# Brightest pair, brightest photon energy

Fresh map: a silicon-like model with parabolic bands at 300 K. Each electron–hole pair recombines by emitting a photon and one 58 meV phonon.

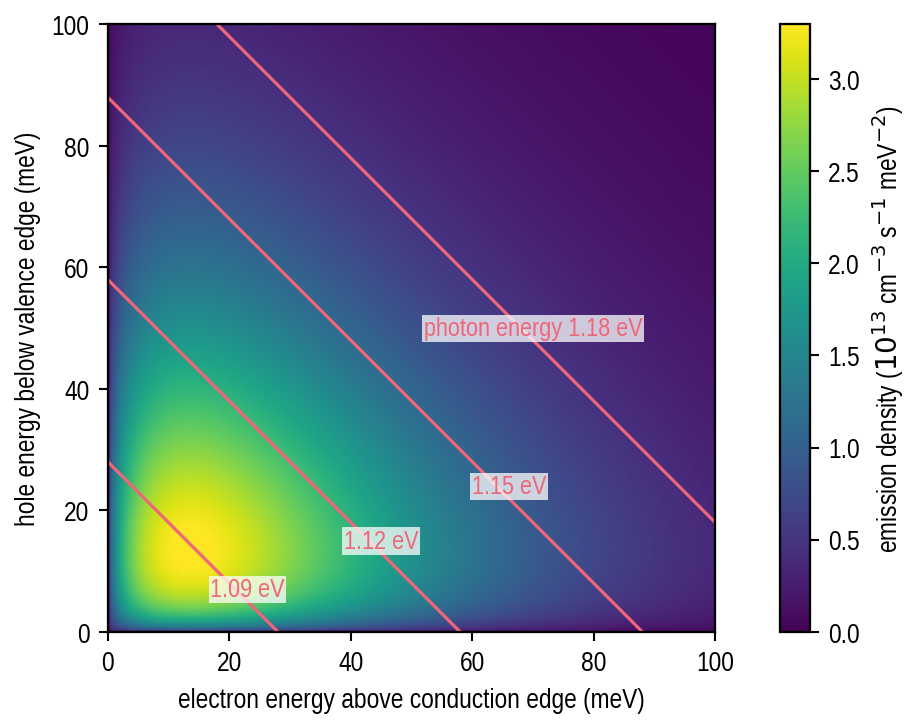

The brightest spot sits almost on the 1.09 eV line. Does the spectrum peak there too?

All pairs on one salmon line give the same photon energy, so the spectrum needs the sum along the whole line. The Boltzmann factor depends only on the two energies added together, so it is constant there. Only the densities of states vary, as $\sqrt{\varepsilon h}$ ($\varepsilon$ electron energy, $h$ hole energy). Plotted against $\varepsilon$, that is a half-ellipse:

$$\text{emission}=\frac{\pi}{4}\times\text{midpoint value}\times\text{range of }\varepsilon$$

Midpoint colours, in $10^{13}$ cm⁻³ s⁻¹ meV⁻²:

- 1.09 eV: $0.785\times3.3\times28\approx73$
- 1.12 eV: $0.785\times2.3\times58\approx105$

So the duller line wins, with about $1\times10^{15}$ cm⁻³ s⁻¹ per meV of photon energy. It collects from more combinations of electron and hole energy.

Length can't win forever. For 1.15 eV I matched the midpoint colour to the bar and multiplied by 88 meV: the total drops again. This phonon's emission line must therefore peak between 1.09 and 1.15 eV, at a higher photon energy than the brightest pair gives.